Many approximations in physics end in an equation that contains its own answer, and the usual way to solve it is to insert a guess, compute a better one and repeat. Take a triangular lattice of conductors in which each bond is present independently with probability $p$ and conductance $g$, and is otherwise missing. Effective-medium theory replaces it by a uniform lattice of bond conductance $g_m$, chosen so that swapping one bond back to its real value causes no disturbance on average. With $x=g_m/g$, this condition can be solved by repeating the update

$$x\;\rightarrow\;\frac{2p\,x}{1-p+2x}.$$

How many repeats are enough?

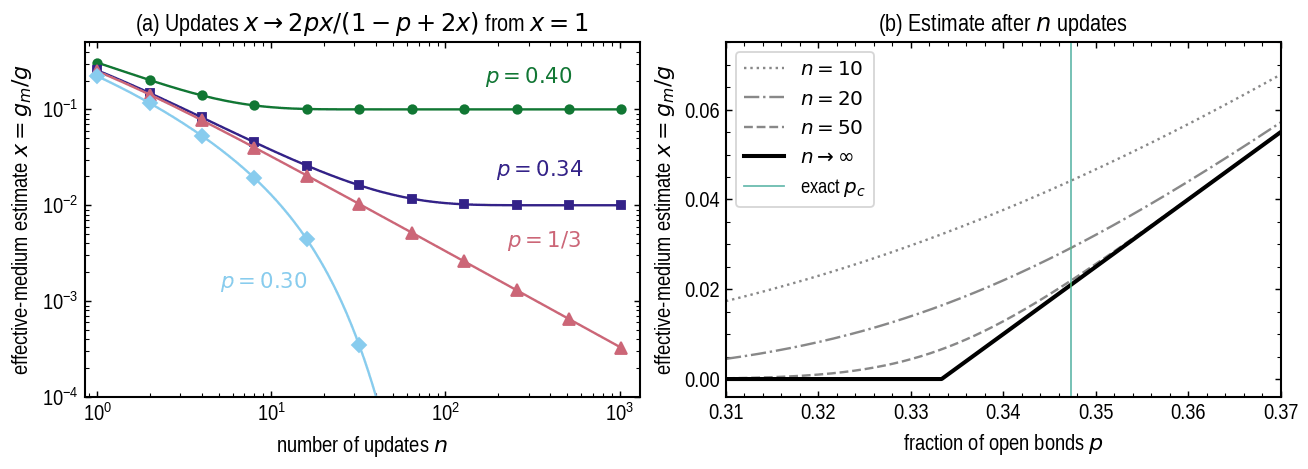

In panel (a) the markers stand at successive doublings of $n$. For $p=0.40$ the green curve is level after about 16 updates. For $p=0.30$ the light blue curve bends ever more steeply towards zero. The salmon curve, $p=1/3$, does neither: it runs down almost as a straight line, and each doubling of $n$ only about halves $x$. On logarithmic axes, that is a power law.

The reason lies in what the update does to a small $x$. It multiplies it by nearly $r=2p/(1-p)$. At $p=0.30$ this factor is 0.86, so the estimate dies away exponentially. Above $p=1/3$ the factor exceeds one, zero becomes unstable, and the estimate settles instead at $x=(3p-1)/2$. At $p=1/3$ exactly, $r=1$, and only the $2x$ in the denominator still reduces the estimate. That term weakens as $x$ shrinks, so the closer the iteration comes to its answer, the less it is driven there. In terms of the reciprocal, each update simply adds 3:

$$\frac1x\rightarrow\frac1x+3,\qquad x_n=\frac{1}{1+3n}.$$

This is **critical slowing down**, here of a calculation and not of a material: $n$ counts updates, not time.

It defeats the most common stopping rule, which is to halt when successive estimates agree. At $p=1/3$, update 33 gives $x=1/100$ and update 34 gives $1/103$. The change is 0.0003, which looks like convergence to three decimal places. Yet the answer is zero, and the remaining error is still about 0.01, more than thirty times the last step. A small step shows that the iteration is slow, not that it is finished. A better test is to double $n$: if the result halves, as along the salmon markers, it has not converged.

Panel (b) shows what stopping early does to a scan over $p$. The converged result, in black, has a sharp corner at $p=1/3$. After 10 or 20 updates the corner has become a smooth rise with a tail to its left. A reader could take this for the rounding of a transition in a small sample, but no sample size enters the update. The rounding is unfinished arithmetic, and it lasts longest near the corner: by $n=50$ the dashed curve has joined the black one at the right-hand edge, while at $p=1/3$ it still stands visibly above it.

The vertical line marks a different kind of error. It is the exact threshold of this lattice, $p_c=2\sin(\pi/18)\approx0.347$, where the conductance of an infinite network vanishes. Follow the line downwards. The estimate falls from about 0.044 at $n=10$ to 0.022 at $n=50$, and then has almost nowhere left to go, since the black curve crosses at 0.021. Further updates remove the last 0.001. They cannot remove the 0.021, which belongs to the effective-medium approximation itself: it treats each bond as if it sat in a uniform surrounding, and so misses how the open bonds actually connect. Iterating to convergence gives the answer to the equation; whether the equation describes the network must be tested separately.